UPPER TAIL OF AN ERASED NOR DISTRIBUTION WITH EXPONENTIAL NOISE

PROBLEM

In a model NOR array, the threshold voltage of an erased cell at the moment of reading is V = G + X.

• G is the threshold set by erasure. Over the cells it is Gaussian with mean V_E = 2.0 V and standard deviation s = 200 mV.
• X is a noise shift. It is positive and exponentially distributed with mean L = 40 mV.
• G and X are independent.

The array holds N = 10⁹ erased cells. A cell is misread if V exceeds the read level V_R. The expected number of misread cells per read of the whole array may be at most M = 0.001.

Let v be a voltage offset measured from the Gaussian mean V_E, and let P(v) be the probability that V > V_E + v.

(a) Derive P(v) for any v.
(b) Show that far up the tail P(v) approaches A(v) = exp(−v/L + s²/(2L²)). Bound the relative error and state how large v must be.
(c) Evaluate P and A at v = 1000, 1200, 1400 and 1600 mV.
(d) Use A(v) to choose V_R. Find how far this choice lies above the lowest permissible level, and what happens if V_R is chosen from the Gaussian part alone.
(e) For a cell whose threshold lies at the chosen V_R, find the mean contributions of erasure and of noise.
(f) Find how the chosen level responds to small changes of s and L.

SOLUTION

Notation. φ(y) = exp(−y²/2)/√(2π) is the standard normal density, and Q(z) = ½ erfc(z/√2) is the probability that a standard normal variable exceeds z. The deviation of the erased threshold from its mean is g = G − V_E. The mean of V itself is V_E + L, so v is not measured from the mean of the total distribution.

(a) Full tail probability

For a fixed g, the cell lies above V_E + v if X > v − g. The exponential law gives

P(X > x) = exp(−x/L) for x ≥ 0,
P(X > x) = 1 for x < 0.

Averaging over g splits the probability at g = v:

P(v) = ∫ from v to ∞ of φ(g/s) dg/s
  + ∫ from −∞ to v of φ(g/s) exp(−(v − g)/L) dg/s.

The first integral is Q(v/s): these cells lie above the level without any noise. In the second integral, complete the square in the exponent:

−g²/(2s²) + g/L = −(g − s²/L)²/(2s²) + s²/(2L²).

The integrand is therefore a Gaussian of unchanged width s, centred at g = s²/L, times the constant factor exp(−v/L + s²/(2L²)) = A(v). With

t = (v − s²/L)/s = v/s − s/L,

the part of this Gaussian below g = v is 1 − Q(t). Hence

P(v) = Q(v/s) + A(v) [1 − Q(t)].

All arguments are ratios of voltages, so P is a pure number.

(b) Far tail and its error

Write a = s/L, so that v/s = t + a and

A = exp(−a(t + a) + a²/2) = exp(−at − a²/2).

In Q(t + a) = ∫ from t + a to ∞ of φ(y) dy, substitute y = u + a. Since φ(u + a) = φ(u) exp(−au − a²/2),

Q(v/s)/A = ∫ from t to ∞ of φ(u) exp(−a(u − t)) du.

The relative amount by which P falls short of A is then

δ = 1 − P/A = Q(t) − Q(v/s)/A
 = ∫ from t to ∞ of φ(u) [1 − exp(−a(u − t))] du.

For u > t the bracket lies between 0 and 1. Therefore

0 < δ < Q(t).

Two consequences follow.

1. A(v) is an upper bound on P(v) for every v.
2. As t → ∞, Q(t) → 0 and P/A → 1. The far-tail formula is thus

P(v) ≈ exp(−v/L + s²/(2L²)) for v − s²/L ≫ s.

The distance of v above s²/L has to be large compared with s. Here

s²/L = (200 mV)²/(40 mV) = 1000 mV.

(c) Values

The two constants are a = s/L = 5 and s²/(2L²) = 12.5. For the largest offset,

−v/L + s²/(2L²) = −(1600 mV)/(40 mV) + 12.5 = −27.5,

so A = 1.14 × 10⁻¹². The four offsets correspond to t = 0, 1, 2 and 3:

v = 1000 mV, t = 0: Q(v/s) = 2.87 × 10⁻⁷, P = 2.15 × 10⁻⁶, A = 3.73 × 10⁻⁶, P/A = 0.5769
v = 1200 mV, t = 1: Q(v/s) = 9.87 × 10⁻¹⁰, P = 2.21 × 10⁻⁸, A = 2.51 × 10⁻⁸, P/A = 0.8806
v = 1400 mV, t = 2: Q(v/s) = 1.28 × 10⁻¹², P = 1.67 × 10⁻¹⁰, A = 1.69 × 10⁻¹⁰, P/A = 0.9848
v = 1600 mV, t = 3: Q(v/s) = 6.22 × 10⁻¹⁶, P = 1.14 × 10⁻¹², A = 1.14 × 10⁻¹², P/A = 0.9992

At v = s²/L the far-tail formula still overestimates the probability by a factor of 1.73. At t = 3 the ratio P/A differs from 1 by 8.0 × 10⁻⁴, which respects the bound Q(3) = 0.0013. At this last offset the noise has raised the tail probability above its Gaussian value Q(v/s) by a factor of 1830.

In the far tail, A falls by a factor of ten for each voltage step L ln 10 = 92.1 mV.

(d) Read level

By linearity of expectation, the expected number of misread cells is N P(v). The requirement N P(v) ≤ M becomes

P(v) ≤ p₀ = M/N = 1.00 × 10⁻¹².

Since P < A, it is sufficient to set A(v*) = p₀. Taking logarithms,

−v*/L + s²/(2L²) = ln p₀,

v* = s²/(2L) + L ln(1/p₀)
 = 500.0 mV + (40 mV)(27.63)
 = 1605.2 mV.

The chosen read level is

V_R = V_E + v* = 2.0 V + 1.605 V = 3.605 V.

Check of the far-tail condition: t* = (v* − s²/L)/s = 3.03, and the relative error of A at v* is less than Q(t*) = 0.0012.

P(v) decreases with v, so the lowest permissible offset is the root of P(v) = p₀ with the full expression from (a). Numerical solution shows that v* lies 0.029 mV above this root. The far-tail choice therefore meets the requirement and gives up this small voltage.

If the noise is left out, the condition is Q(v_G/s) = p₀, with the root

v_G = 7.03 s = 1406.9 mV.

This is 198.3 mV below v*, a larger difference than the mean noise shift L. With the noise present, the full expression gives P(v_G) = 1.40 × 10⁻¹⁰. The expected number of misread cells is then N P(v_G) = 0.140, instead of the permitted 0.001.

The plot below shows P(v), A(v) and the Gaussian part Q(v/s) for s = 200 mV and L = 40 mV, with the permitted probability p₀ as a horizontal line. Below s²/L the far-tail formula lies clearly above P(v), but the two merge before they reach p₀. The Gaussian part falls away much faster and crosses p₀ at a markedly smaller offset.

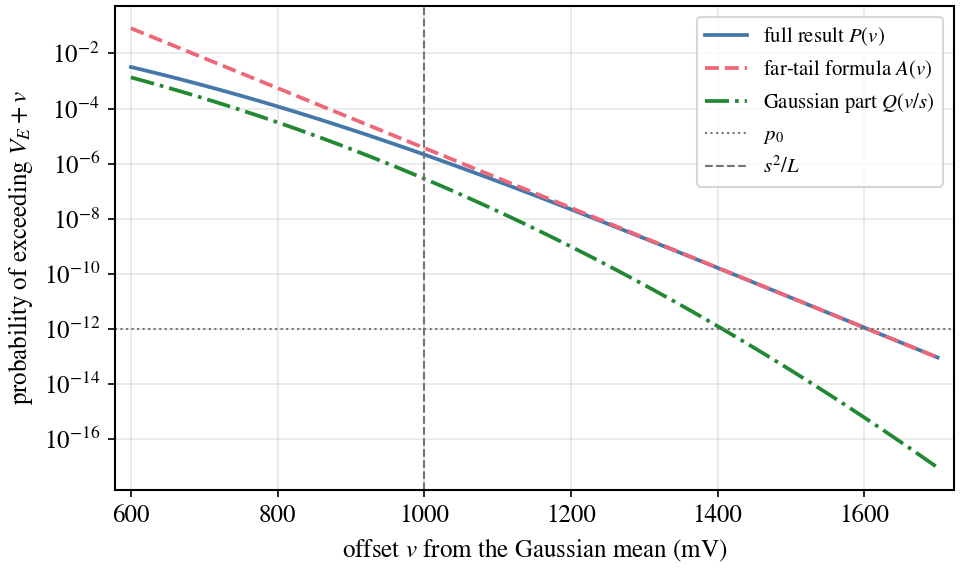

The requirement also limits the chance of any misread. By Markov's inequality, the probability that at least one cell is misread is at most N P(v*), and hence less than M. This step does not need the cells to be independent of each other.

(e) Make-up of a cell at the read level

Take a cell with V = V_E + v*. Its noise shift is X = v* − g, which requires g < v*. The joint density of g and X, taken along this line, is proportional to

exp(−g²/(2s²)) exp(−(v* − g)/L).

By the square completed in (a), the conditional distribution of g is a Gaussian with centre s²/L and width s, cut off at g = v*. Put g = s²/L + su. The cut-off is then u = t*, and since ∫ from −∞ to t* of u φ(u) du = −φ(t*), the mean is

⟨g⟩ = s²/L − s φ(t*)/[1 − Q(t*)] = 999.2 mV.

The mean noise shift of such a cell is

⟨X⟩ = v* − ⟨g⟩ = 606.1 mV = 15.2 L.

A cell at the read level thus combines an erased threshold displaced by 5.00 s with a noise shift many times its mean. Moving the read level further up, with s and L fixed, makes the correction term φ(t)/[1 − Q(t)] vanish. The mean erasure part then tends to s²/L, and any further increase of v is supplied by the noise.

(f) Sensitivity

Differentiate v* = s²/(2L) + L ln(1/p₀) at fixed p₀:

∂v*/∂s = s/L = 5 mV per mV,

∂v*/∂L = ln(1/p₀) − s²/(2L²) = 27.63 − 12.5 = 15.1 mV per mV.

To first order, one millivolt added to the mean noise shift moves the read level by more than one millivolt added to the Gaussian spread, by a factor of 3.03.

RESULT

P(v) = Q(v/s) + exp(−v/L + s²/(2L²)) [1 − Q(v/s − s/L)].
For v − s²/L ≫ s this tends to exp(−v/L + s²/(2L²)).
For the stated array, v* = 1605.2 mV and V_R = 3.605 V.